# Terrace heights and island area of a lamellar film

**Result.** A lamellar diblock film lies on a flat substrate and has a free upper surface. Its lamellae run parallel to the substrate and have the bulk period $L_0$. The allowed local heights are

$$h_n=(n+s)L_0,\qquad s=0\ \text{(symmetric wetting)},\quad s=\tfrac12\ \text{(antisymmetric wetting)},$$

with $n\ge 1$ for $s=0$ and $n\ge 0$ for $s=\tfrac12$. Wetting is symmetric when the same block sits at the substrate and at the free surface, and antisymmetric when different blocks do. If the mean height $\bar h$ lies between $h_n$ and $h_n+L_0$, the film splits into these two levels, and the upper one covers the area fraction

$$\phi=\frac{\bar h-h_n}{L_0}.$$

**My film.** I treat a model diblock of the PS-*b*-PMMA kind on oxide, with period $L_0=$ 28 nm and mean height $\bar h=$ 50 nm. I call the blocks A (the PS role) and B (the PMMA role), and take them to be of equal volume. I assume that B sits at the oxide and A at the free surface, so the wetting is antisymmetric. The numbers below belong to this model.

I want the result twice: first from the energy of stretched chains and a global lower bound, then from a composition wave and local coexistence conditions.

## Route 1: count monolayers and bound the energy

### One monolayer

I cut the film into monolayers of chains. Each monolayer has one A/B interface, an A face and a B face. Like faces meet, so the stack reads B–A, A–B, B–A and so on. With B at the substrate, a stack of $N$ monolayers ends in A if $N$ is odd and in B if $N$ is even.

Let a monolayer have height $\ell$ and let a chain have the fixed volume $v$. There are then $\ell/v$ chains per unit area. For Gaussian chains stretched in proportion to $\ell$, the elastic energy per chain is proportional to $\ell^2$, which makes the elastic energy per area proportional to $\ell^3$. With the A/B interfacial tension $\gamma$ and an elastic constant $k$, the energy per area is

$$E(\ell)=\gamma+k\ell^3 .$$

In bulk the chains choose the height that minimises the energy per volume, $E/\ell=\gamma/\ell+k\ell^2$. Setting the derivative to zero gives

$$-\frac{\gamma}{\ell^2}+2k\ell=0\quad\Rightarrow\quad \ell_0^3=\frac{\gamma}{2k}.$$

A period holds two monolayers, so $\ell_0=L_0/2$. The bulk energy per volume is

$$g_0=\frac{\gamma}{\ell_0}+\frac{\gamma}{2\ell_0}=\frac{3\gamma}{2\ell_0}=\frac{3\gamma}{L_0}.$$

Now I write $\ell=x\ell_0$ and subtract the energy that the same volume would have in bulk:

$$E(\ell)-g_0\ell=\gamma\left(1+\frac{x^3}{2}-\frac{3x}{2}\right)=\frac{\gamma}{2}(x-1)^2(x+2)\ \ge 0 .$$

Since $x>0$, equality requires $x=1$.

### The whole film

Let $\sigma$ be the sum of the substrate and free-surface energies per area when each surface has its preferred block. Any other choice costs at least $\delta>0$ more. At a place where the film has monolayers $i=1,\dots,N$, the energy per area is

$$f=\sigma+\Delta+\sum_{i=1}^{N}E(\ell_i),\qquad \sum_i \ell_i=h,$$

with $\Delta=0$ for the preferred surfaces and $\Delta\ge\delta$ otherwise. I leave out the energy of the terrace edges for now. Averaging over the substrate, with the mean height fixed by the volume, gives

$$\frac{F}{\text{area}}-\sigma-g_0\bar h=\left\langle \Delta+\frac{\gamma}{2}\sum_i (x_i-1)^2(x_i+2)\right\rangle\ \ge 0 .$$

This bound covers every arrangement of flat terraces, including those with unequal monolayers. The right-hand side vanishes if and only if, up to zero area, both surfaces have their preferred blocks and every monolayer has $x_i=1$. The local height is then

$$h=N\ell_0=\frac{N L_0}{2}.$$

Antisymmetric wetting requires odd $N=2n+1$, hence $h=(n+\tfrac12)L_0$. For symmetric wetting the two end faces are alike, so $N=2n$ and $h=nL_0$. This is the quantisation.

### Why neighbouring levels

The bound alone does not fix the pair of levels. Every mixture of allowed heights with the right mean reaches the same value $\sigma+g_0\bar h$. In my film, levels at 14 nm and 70 nm would also do, with an upper fraction of 0.643.

I remove this degeneracy with a further energy per area $\eta\,w(h)$, where $w$ is strictly convex, and let $\eta\to0^+$. In this limit the heights stay at their allowed values, and the mixture with the smallest mean of $w$ wins. I draw the straight line through $w$ at $h_n$ and at $h_n+L_0$, the two allowed heights that enclose $\bar h$. Strict convexity puts $w$ above this line at every other allowed height. The mean of $w$ is therefore at least the line's value at $\bar h$, and it equals that value only if no other height occurs. The film takes the two neighbouring levels.

Their mean height is

$$(1-\phi)h_n+\phi(h_n+L_0)=\bar h\quad\Rightarrow\quad \phi=\frac{\bar h-h_n}{L_0}.$$

### What a uniform film would cost

The bound also gives the price of keeping my film flat. For a fixed number $N$ of monolayers, the convexity of $x^3$ makes equal monolayers the cheapest choice. They have $x_N=2\bar h/(NL_0)$, and the excess over the terraced film is

$$\epsilon_N\gamma,\qquad \epsilon_N=\frac N2(x_N-1)^2(x_N+2).$$

Stretching three monolayers to $\bar h$ gives $\epsilon_3=$ 0.174, while compressing five gives $\epsilon_5=$ 0.554. Four monolayers have $\epsilon_4=$ 0.0664, but they put the wrong block at one surface and pay at least $\delta$ as well. Three monolayers are sure to beat four if $\delta>$ 0.107 $\gamma$.

The mean height $\bar h$ is varied in the plot of $\epsilon_N$ for uniform films of three, four and five monolayers, with the period fixed at $L_0=$ 28 nm and the penalty $\delta$ for $N=4$ left out. The curves for three and five monolayers touch the level of the terraced film only at the allowed heights, 42 nm and 70 nm. The curve for four touches it halfway between, where the wrong block at one surface still costs at least $\delta$.

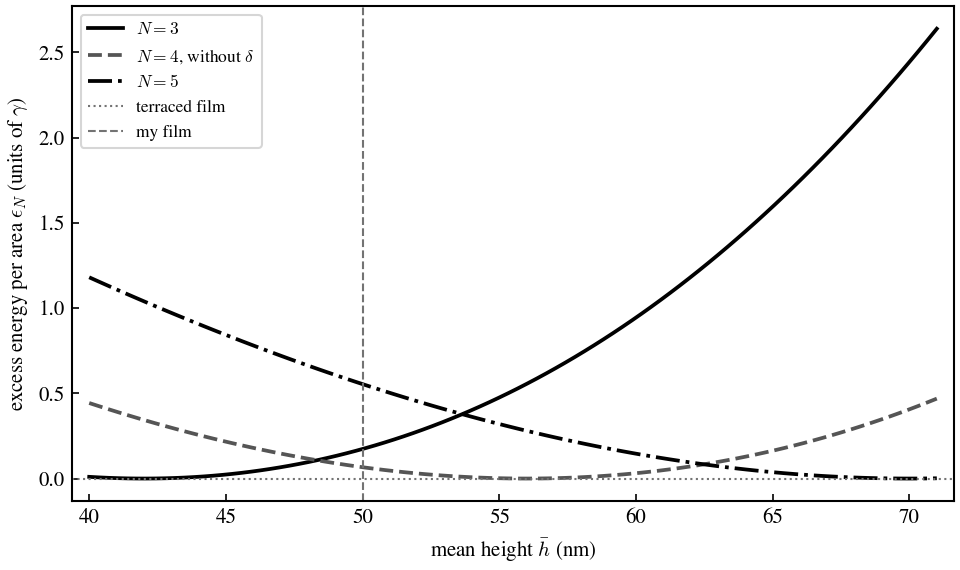

I now weigh the energy of the terrace edges against this price. Let the islands be discs of radius $R$, and let an edge cost $\Lambda$ per length. The discs have a total perimeter per substrate area of $2\phi/R$. The terraced film therefore has less energy than the uniform three-monolayer film when

$$R>\frac{2\phi\Lambda}{\epsilon_3\gamma}.$$

For an assumed edge energy $\Lambda=$ 1 $\gamma L_0$ this radius is 92.1 nm.

## Route 2: fit a composition wave and balance two terraces

### The wave in a flat terrace

Here I use no chains and no monolayer energies. Let $\psi(z)$ be the local volume fraction of A minus its mean, with $z=0$ at the substrate and $z=h$ at the free surface. I start from the Landau energy per area

$$f=\sigma+\int_0^h\left[-\frac{\tau}{2}\psi^2+\frac{\kappa}{2}\left(\psi''+q_0^2\psi\right)^2+\frac u4\psi^4\right]dz,$$

with positive $\tau,\kappa,u$ and $q_0=2\pi/L_0$. The surface energy $\sigma$ depends on which block is at each surface, and I take the preferred pair.

I keep one harmonic and require $\psi'=0$ at both surfaces. With B at the substrate,

$$\psi=-a\cos qz,\qquad a>0,\qquad qh=N\pi,\qquad N=1,2,\dots$$

The upper surface has $\psi(h)=-a(-1)^N$. It carries A if $N$ is odd and B if $N$ is even.

The mean of $\cos^2qz$ over the film is $\tfrac12$, and that of $\cos^4qz$ is $\tfrac38$. Also, $\psi''+q_0^2\psi=(q_0^2-q^2)\psi$. With the abbreviation $T=\tau-\kappa(q_0^2-q^2)^2$, the energy becomes

$$f=\sigma+h\left[-\frac{T}{4}a^2+\frac{3u}{32}a^4\right].$$

For $T>0$ the best amplitude is $a^2=4T/(3u)$, and

$$f_N(h)=\sigma+h\,e(q),\qquad e(q)=-\frac{T^2}{6u},\qquad q=\frac{N\pi}{h}.$$

The energy density $e$ has its minimum $e_0=-\tau^2/(6u)$ at $q_0$, where

$$e''(q_0)=\frac{8\tau\kappa q_0^2}{3u}>0 .$$

I work in an interval around $q_0$ in which $T>0$ and $e''>0$.

### Two terraces in balance

Let a terrace with $N$ half-waves and height $h_1$ cover the fraction $1-\phi$. Let another, with $N+2$ half-waves and height $h_2$, cover the fraction $\phi$. The step of two keeps the same block at the free surface. With a Lagrange multiplier $\mu$ for the volume, I look for the stationary point of

$$(1-\phi)f_N(h_1)+\phi f_{N+2}(h_2)-\mu\left[(1-\phi)h_1+\phi h_2-\bar h\right].$$

For $0<\phi<1$, the derivatives with respect to $h_1$, $h_2$ and $\phi$ give

$$f_N'(h_1)=f_{N+2}'(h_2)=\mu,\qquad f_N(h_1)-\mu h_1=f_{N+2}(h_2)-\mu h_2 .$$

The first pair says that material gains nothing by moving between terraces. The last equation says that the edge has no reason to move.

Since $dq/dh=-q/h$, the slope is

$$f_N'(h)=e(q)-q\,e'(q),$$

and therefore

$$f_N(h)-\mu h=\sigma+hq\,e'(q)=\sigma+N\pi\,e'(q).$$

The function $e-qe'$ has the derivative $-qe''<0$ in my interval. Equal slopes therefore force equal wave numbers, $q_1=q_2=q$. The edge condition then becomes

$$N e'(q)=(N+2)e'(q)\quad\Rightarrow\quad e'(q)=0\quad\Rightarrow\quad q=q_0 ,$$

because $e'$ is strictly increasing in the interval and vanishes at $q_0$. The heights follow:

$$h_1=\frac{N\pi}{q_0}=\frac{NL_0}{2},\qquad h_2=h_1+L_0 .$$

Odd $N=2n+1$ gives $(n+\tfrac12)L_0$, and even $N=2n$ gives $nL_0$. The stationary state has energy $\sigma+e_0\bar h$. It is a minimum among the states considered, since $e(q)\ge e_0$.

### Filling the film

I get the area fraction by adding material. The balance fixes $h_1$, $h_2$ and $\mu=e_0$ without reference to $\bar h$. Extra volume can therefore leave both heights unchanged and move the edges instead. Raising the mean height by $d\bar h$ converts an area fraction $d\phi$ from the lower to the upper level, and each unit of converted area takes up a height $L_0$:

$$L_0\,d\phi=d\bar h .$$

At $\bar h=h_n$ the upper level is absent, so $\phi=0$. Integrating from there gives

$$\phi=\int_{h_n}^{\bar h}\frac{dh'}{L_0}=\frac{\bar h-h_n}{L_0},$$

which reaches 1 at $\bar h=h_n+L_0$.

## The numbers for my film

Antisymmetric wetting with $n=1$ encloses the mean height of 50 nm. For comparison I work out the same film with symmetric wetting, where again $n=1$.

| Wetting | Lower level (nm) | Upper level (nm) | Upper area fraction $\phi$ |
|---|---|---|---|
| Antisymmetric | 42 | 70 | 0.286 |
| Symmetric | 28 | 56 | 0.786 |

In the antisymmetric film the raised level is the minority: islands stand on a lower terrace with three monolayers, and the islands have five. In the symmetric film the lower level is the minority. The two fractions differ by $\tfrac12$ because the two ladders of heights are shifted by half a period. With $L_0$ and $\bar h$ known, the area fraction thus tells the two kinds of wetting apart, although the step height is $L_0$ in both.

## What each route assumes

**Both routes** take an incompressible film that covers the substrate everywhere, flat terraces with parallel lamellae, and surface energies that depend on the block at the surface but not on the height. Both leave the edge energy out of the balance that fixes the heights. The mean height must be at least the lowest allowed one.

**Route 1** assumes

- sharp A/B interfaces with a constant tension;
- Gaussian chains whose stretching energy grows as the square of the monolayer height;
- a vanishingly weak, strictly convex energy $w(h)$ to select neighbouring levels.

It does not assume equal monolayers or just two terraces.

**Route 2** assumes

- a Landau energy with a preferred wave number $q_0$;
- a single harmonic with zero slope at both surfaces;
- wave numbers in the interval around $q_0$ where $T>0$ and $e''>0$;
- two terraces that differ by one period.

It does not use a chain model or a sharp interface. The choice of neighbouring levels, which Route 1 derives from $w$, is a premise here.

The shared core is an energy of the form $\sigma+h\times(\text{energy density})$, with a density that is lowest at the bulk period. A constant surface term does not shift that period, and so the terraces keep the heights $h_n$ and $h_n+L_0$ while $\bar h$ changes the areas they cover.